# Stress relaxation and creep strain of a solder joint in a thermal dwell

During a thermal dwell, creep turns elastic deformation of a soldered assembly into permanent strain of the solder. The stress falls as this happens, and the falling stress slows the creep. The derivation below gives the stress at every instant of the dwell, the creep strain gained, and the role of the assembly stiffness.

## Premises and conventions

1. The joint has height $h$ and load-bearing area $S$, both constant. It carries a uniform shear stress $s$, taken positive in the direction of the initial load.
2. Strains are engineering shear strains: the shear displacement across the joint divided by $h$. The joint strain is the sum of an elastic part $s/G$, with $G$ the shear modulus of the solder, and a creep part $\gamma$.
3. The lead, package body and board together act as one linear spring of stiffness $k$, in force per displacement. The spring is in series with the joint, and inertia is left out, so both carry the force $F=sS$.
4. Temperature is constant in the dwell. The total shear displacement $\Delta$ imposed on joint and spring by the thermal mismatch is then constant too.
5. The solder creeps at the steady rate
$$\frac{d\gamma}{dt}=A\,s^n,\qquad A>0,\quad n>1,$$
where $A$ and $n$ are constants at the dwell temperature and refer to shear stress and engineering shear strain.
6. Time $t$ starts with the dwell, when the stress is $s_0>0$ and the creep strain is $\gamma(0)$.

## Step 1: the series stiffness

The imposed displacement is shared between the joint and the spring:

$$\Delta=h\left(\frac{s}{G}+\gamma\right)+\frac{sS}{k}.$$

Division by $h$ gives

$$\frac{\Delta}{h}=s\left(\frac1G+\frac{S}{kh}\right)+\gamma.$$

The bracket is the elastic compliance of the whole assembly, referred to the stress and height of the joint. Its inverse is the series shear stiffness $K$:

$$\frac1K=\frac1G+\frac{S}{kh}.$$

$K$ has the unit of stress, because it relates a stress to a strain. Both terms on the right are positive, so $K$ is smaller than $G$ and smaller than $kh/S$. A compliant lead, with small $k$, therefore gives a small $K$ however stiff the solder is.

With this definition the displacement condition becomes

$$\frac{\Delta}{h}=\frac{s}{K}+\gamma. \tag{1}$$

## Step 2: the equation for the stress

The left side of (1) is constant in the dwell. Its time derivative is zero:

$$0=\frac1K\frac{ds}{dt}+\frac{d\gamma}{dt}.$$

Inserting the creep law gives

$$\frac{ds}{dt}=-KA\,s^n. \tag{2}$$

The minus sign states that each increment of creep strain releases elastic strain of equal size. The factor $K$ converts that released strain into a loss of stress.

## Step 3: integration

While $s>0$, equation (2) can be divided by $s^n$:

$$s^{-n}\frac{ds}{dt}=-KA.$$

Since $n\neq1$, the chain rule gives

$$\frac{d}{dt}\,s^{-(n-1)}=-(n-1)\,s^{-n}\frac{ds}{dt}=(n-1)KA.$$

The right side is constant. Integration from $0$ to $t$ yields

$$s(t)^{-(n-1)}=s_0^{-(n-1)}+(n-1)KA\,t.$$

Take out the factor $s_0^{-(n-1)}$ on the right and raise both sides to the power $-1/(n-1)$:

$$\boxed{\,s(t)=s_0\left[1+(n-1)KA\,s_0^{\,n-1}t\right]^{-1/(n-1)}\,} \tag{3}$$

The bracket is at least 1 and finite at every finite $t\ge0$. The stress therefore stays positive, and the division by $s^n$ was allowed throughout the dwell.

It is convenient to define the relaxation time

$$\tau=\frac{1}{(n-1)KA\,s_0^{\,n-1}},\qquad s(t)=s_0\left(1+\frac t\tau\right)^{-1/(n-1)}. \tag{4}$$

Here $\tau$ is a time, not a shear stress. It depends on the initial stress: because $n>1$, a larger $s_0$ gives a shorter $\tau$.

## Step 4: the creep strain gained

Let $g(t)=\gamma(t)-\gamma(0)$ be the creep strain gained since the start of the dwell. Writing (1) at time $t$ and at time $0$, and subtracting, gives

$$\boxed{\,g(t)=\frac{s_0-s(t)}{K}=\frac{s_0}{K}\left[1-\left(1+\frac t\tau\right)^{-1/(n-1)}\right]\,} \tag{5}$$

Since $s(t)>0$ at every finite time,

$$g(t)<\frac{s_0}{K}.$$

As $t\to\infty$ the stress tends to zero and $g$ tends to $s_0/K$. This bound is the elastic strain available at the start, counted for joint and spring together. By (1) it equals $\Delta/h-\gamma(0)$.

The time needed to gain a fraction $\varphi$ of the bound, with $0\le\varphi<1$, follows from $s/s_0=1-\varphi$:

$$t_\varphi=\tau\left[(1-\varphi)^{-(n-1)}-1\right]. \tag{6}$$

For $\varphi=1/2$, the stress has halved and the time is $\tau(2^{n-1}-1)$.

## Step 5: a quick estimate with two bounds

For $t>0$ the stress falls steadily from $s_0$ to $s(t)$. The creep rate thus lies between $A\,s(t)^n$ and $A\,s_0^n$, and integration over the dwell gives

$$A\,s(t)^n\,t<g(t)<A\,s_0^n\,t. \tag{7}$$

The upper bound is the estimate that ignores relaxation. To find its first correction, differentiate the creep law and use (2):

$$\frac{d^2g}{dt^2}=nA\,s^{n-1}\frac{ds}{dt}=-nKA^{2}\,s^{2n-1}.$$

The Taylor series about $t=0$ therefore begins

$$g(t)=A\,s_0^n\,t-\frac{n}{2}\,KA^{2}\,s_0^{\,2n-1}t^{2}+\dots$$

The first term does not contain $K$. Stiffness enters through the second term, which describes the loss of driving stress.

## Step 6: what low stiffness does

The effect of $K$ depends on what is held fixed in the comparison.

**Equal initial stress.** At fixed $s_0$ and $t>0$, a smaller $K$ makes the bracket in (3) smaller and the stress larger. The creep rate is then higher throughout the dwell, so the joint gains more creep strain. The compliant assembly stores more elastic displacement at the same stress and keeps driving the solder.

**Equal imposed displacement.** Suppose that no creep has occurred before the dwell, so $\gamma(0)=0$. Equation (1) then gives

$$s_0=K\frac{\Delta}{h}. \tag{8}$$

The bound on the creep strain is $\Delta/h$, whatever the stiffness. The relaxation time becomes

$$\tau=\frac{1}{(n-1)A\,K^n(\Delta/h)^{n-1}}. \tag{9}$$

A smaller $K$ now lengthens $\tau$ in proportion to $K^{-n}$. By (5), the creep strain gained in a given dwell is smaller. The initial creep rate is $AK^n(\Delta/h)^n$, so halving $K$ divides it by $2^n$.

For one package and one temperature swing, the second comparison applies when a change of lead changes $k$ but leaves $\Delta$ the same. The compliant lead protects the joint by lowering the stress at which creep starts. It does not lower the final creep strain of an unlimited dwell.

## Step 7: the energy dissipated

The creep work per unit volume of solder is the integral of stress over creep strain. At fixed displacement, (1) gives $d\gamma=-ds/K$, hence

$$w(t)=\int_0^t s\,\frac{d\gamma}{dt'}\,dt'=-\frac1K\int_{s_0}^{s(t)}s\,ds=\frac{1}{2}\,\frac{s_0^2-s(t)^2}{K}. \tag{10}$$

This agrees with the elastic energy released. The joint stores $\frac{1}{2}\,s^{2}/G$ per unit volume. The spring stores $\frac{1}{2}\,F^{2}/k$, which is $\frac{1}{2}\,s^{2}\,S/(kh)$ when divided by the joint volume $Sh$. Their sum is $\frac{1}{2}\,s^{2}/K$, and its decrease from $s_0$ to $s(t)$ is $w(t)$. The energy dissipated in the solder thus includes energy that was stored in the lead.

## Numerical illustration: a leaded package

Consider one joint of a model leaded package. The displacement is applied so quickly that $\gamma(0)=0$, and is then held. The creep constant is specified through a reference rate $r$ at a reference stress $s_r$, so that $A=r/s_r^n$.

| Quantity | Value | Status |
|---|---|---|
| Joint height $h$ | 0.05 mm | given |
| Joint area $S$ | 0.4 mm² | given |
| Imposed displacement $\Delta$ | 0.01 mm | given |
| Dwell time $t$ | 1800 s | given |
| Spring stiffness $k$ | 200 N/mm | assumed |
| Solder shear modulus $G$ | 10 GPa | assumed |
| Creep exponent $n$ | 5 | assumed |
| Reference stress $s_r$ | 10 MPa | assumed |
| Creep rate $r$ at $s_r$ | 3 × 10⁻⁴ s⁻¹ | assumed |

**Stiffness.** Step 1 gives $K$ = 24.9 MPa. The ratio $K/G$ is 0.00249, which is the share of the elastic displacement taken by the solder itself. The lead and the other parts of the spring take the rest.

**Initial state.** Equation (8) gives $s_0$ = 4.99 MPa. The initial creep rate $As_0^n$ is 9.26 × 10⁻⁶ s⁻¹, and (4) gives $\tau$ = 5400 s.

**End of the dwell.** From (3), the stress has fallen to 4.64 MPa. From (5), the creep strain gained is

$g$ = 1.39 %,

compared with the bound $s_0/K$ = 20 %. The dwell has used a fraction 0.0694 of the available strain.

**Check by the two bounds.** Inequality (7) places $g$ between 1.16 % and 1.67 %, and the result lies between them.

**Energy and remaining relaxation.** The creep work (10) is 6.68 × 10⁴ J/m³ of solder. By (6), the stress would take 8.10 × 10⁴ s of dwell to fall to half its initial value. In this model the low stiffness keeps the stress low, and the dwell ends well before that time, with most of the imposed displacement still held elastically.

Dwell time $t$ is varied in the plot of the creep strain gained $g$, for spring stiffnesses of 100, 200 and 400 N/mm, with $\Delta$ = 0.01 mm, $\gamma(0)=0$ and the other values as in the table. A more compliant spring delays the rise of the creep strain, but all three curves climb towards the same bound $\Delta/h$.

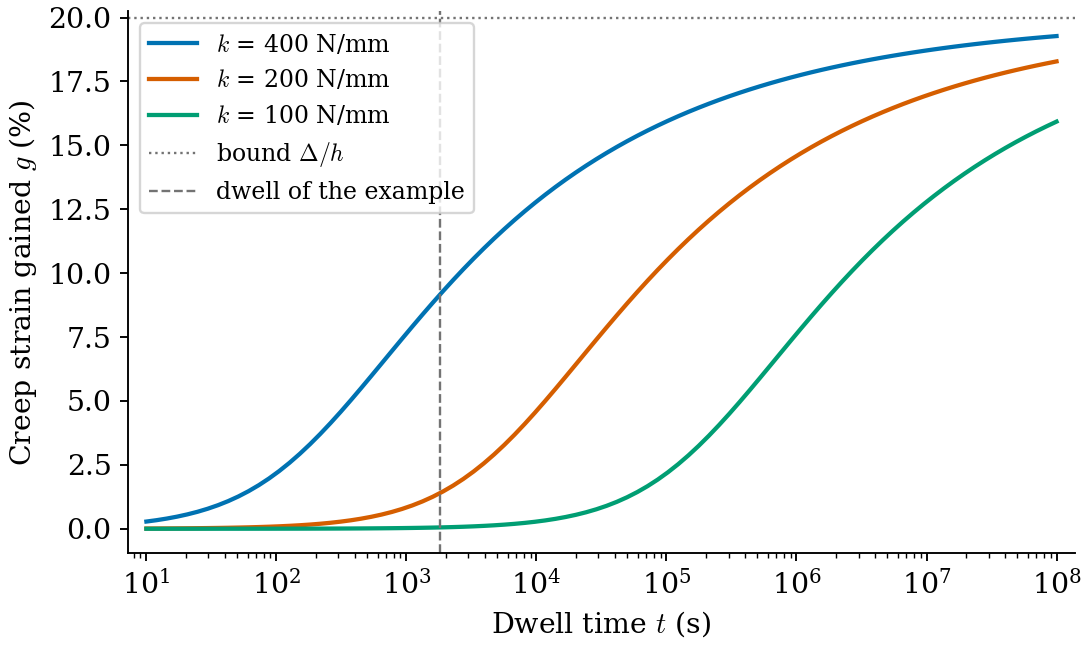

